\section*{Local and global threshold variance from matched FinFET pairs}

\subsection*{Problem}

The threshold voltages $A_i$ and $B_i$ of two adjacent, identically drawn FinFETs are read at each of $n=100$ sites across a wafer. The sample standard deviations, all formed with the divisor $n-1$, are
\begin{equation}
s_A=24\ \mathrm{mV},\qquad s_B=25\ \mathrm{mV},\qquad s_D=21\ \mathrm{mV},
\end{equation}
where $D_i=A_i-B_i$. The model is
\begin{equation}
A_i=\mu_A+G_i+L_{A,i},\qquad B_i=\mu_B+G_i+L_{B,i}.
\end{equation}
The global part $G_i$ is shared by the two devices of a pair and has variance $\sigma_G^2$. The local parts $L_{A,i}$ and $L_{B,i}$ each have variance $\sigma_L^2$. All these parts are Gaussian with zero mean, independent of one another and independent from pair to pair.

\begin{enumerate}
\item[(a)] Express $\sigma_L^2$ and $\sigma_G^2$ through the difference variance and the pair covariance, and estimate both.
\item[(b)] Derive the variance of the sample covariance.
\item[(c)] Estimate the standard errors of the two variance estimates.
\item[(d)] Taking the estimates from (a) as the true variances, find the smallest number of pairs for which the relative standard error of the estimate of $\sigma_G^2$ is at most $10\,\%$.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Separation of the variances.}
The shared part cancels in the difference, $D_i=\mu_A-\mu_B+L_{A,i}-L_{B,i}$. Independence of the local parts then gives
\begin{equation}
\operatorname{Var}(D)=2\sigma_L^2,\qquad \sigma_L^2=\tfrac12\operatorname{Var}(D).
\end{equation}
In the covariance, every product of two different parts averages to zero, which leaves
\begin{equation}
\operatorname{Cov}(A,B)=\operatorname{Var}(G)=\sigma_G^2 .
\end{equation}
A shift common to the whole wafer belongs to $\mu_A$ and $\mu_B$ and does not enter $\sigma_G^2$.

Let $a_i=A_i-\bar A$ and $b_i=B_i-\bar B$. The sample covariance is
\begin{equation}
C=\frac{1}{n-1}\sum_{i=1}^{n}a_ib_i .
\end{equation}
Summing $(a_i-b_i)^2=a_i^2+b_i^2-2a_ib_i$ and dividing by $n-1$ gives $s_D^2=s_A^2+s_B^2-2C$. The estimates are therefore
\begin{equation}
\hat\sigma_L^2=\frac{s_D^2}{2}=\frac{(21\ \mathrm{mV})^2}{2}=220.5\ \mathrm{mV^2},
\end{equation}
\begin{equation}
\hat\sigma_G^2=C=\frac{(24\ \mathrm{mV})^2+(25\ \mathrm{mV})^2-(21\ \mathrm{mV})^2}{2}=380\ \mathrm{mV^2}.
\end{equation}
Their square roots are $\hat\sigma_L=14.8$ mV and $\hat\sigma_G=19.5$ mV.

\paragraph{(b) Variance of the sample covariance.}
Introduce the sum $S_i=A_i+B_i$. Since $a_ib_i=[(a_i+b_i)^2-(a_i-b_i)^2]/4$,
\begin{equation}
C=\frac{s_S^2-s_D^2}{4}.
\end{equation}
The sum contains the global part twice, so
\begin{equation}
\operatorname{Var}(S)=4\sigma_G^2+2\sigma_L^2,\qquad \operatorname{Var}(D)=2\sigma_L^2 .
\end{equation}
Moreover, $\operatorname{Cov}(S,D)=\operatorname{Var}(A)-\operatorname{Var}(B)=0$. Because $S$ and $D$ are jointly Gaussian, zero covariance makes them independent, and hence $s_S^2$ and $s_D^2$ are independent too.

For $n$ independent Gaussian values $X_i$ of variance $\sigma_X^2$, the quantity $(n-1)s_X^2/\sigma_X^2$ follows the chi-square law with $n-1$ degrees of freedom, whose variance is $2(n-1)$. Thus
\begin{equation}
\operatorname{Var}(s_X^2)=\frac{2\sigma_X^4}{n-1}.
\end{equation}
Applying this to $S$ and $D$ gives
\begin{equation}
\operatorname{Var}(C)=\frac{2(4\sigma_G^2+2\sigma_L^2)^2+2(2\sigma_L^2)^2}{16(n-1)}
=\frac{2\sigma_G^4+2\sigma_G^2\sigma_L^2+\sigma_L^4}{n-1},
\end{equation}
which is the same as
\begin{equation}
\boxed{\operatorname{Var}(C)=\frac{(\sigma_G^2+\sigma_L^2)^2+\sigma_G^4}{n-1}}
\end{equation}
Each term in the numerator has the unit $\mathrm{mV^4}$, so the standard error has the unit $\mathrm{mV^2}$.

\paragraph{(c) Standard errors.}
The unknown variances are replaced by their estimates. With $\hat\sigma_G^2+\hat\sigma_L^2=600.5\ \mathrm{mV^2}$,
\begin{equation}
\mathrm{SE}(\hat\sigma_G^2)=\sqrt{\frac{(600.5\ \mathrm{mV^2})^2+(380\ \mathrm{mV^2})^2}{100-1}}=71.4\ \mathrm{mV^2}.
\end{equation}
For the local part, $\operatorname{Var}(s_D^2/2)=\tfrac14\cdot 2(2\sigma_L^2)^2/(n-1)=2\sigma_L^4/(n-1)$, and so
\begin{equation}
\mathrm{SE}(\hat\sigma_L^2)=220.5\ \mathrm{mV^2}\,\sqrt{\frac{2}{100-1}}=31.3\ \mathrm{mV^2}.
\end{equation}
The relative standard errors are $18.8\,\%$ for the global variance and $14.2\,\%$ for the local variance.

\paragraph{(d) Required number of pairs.}
Let $q=\sigma_L^2/\sigma_G^2$ and let $r$ be the permitted relative standard error. Dividing the boxed result by $\sigma_G^4$ gives the condition
\begin{equation}
\frac{(1+q)^2+1}{n-1}\le r^2,\qquad n\ge 1+\frac{(1+q)^2+1}{r^2}.
\end{equation}
Here $q=0.580$, and the right-hand side is $350.7$. The smallest whole number that satisfies the condition is
\begin{equation}
n=351\ \text{pairs}.
\end{equation}
The required number grows with $q$: a larger local variance makes a given global variance harder to resolve.

The variance ratio $q$ is varied in the figure, which shows the lower bound on $n$ with $r$ held at $10\,\%$, $15\,\%$ and $20\,\%$; the vertical line marks the estimate $q=0.580$. Each curve steepens as $q$ increases, and the tighter the permitted error, the more additional pairs a given increase in $q$ requires.

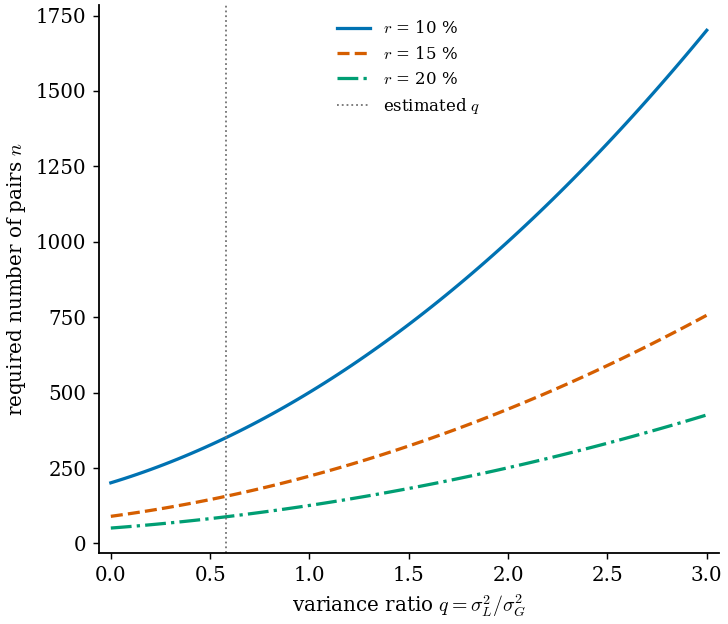

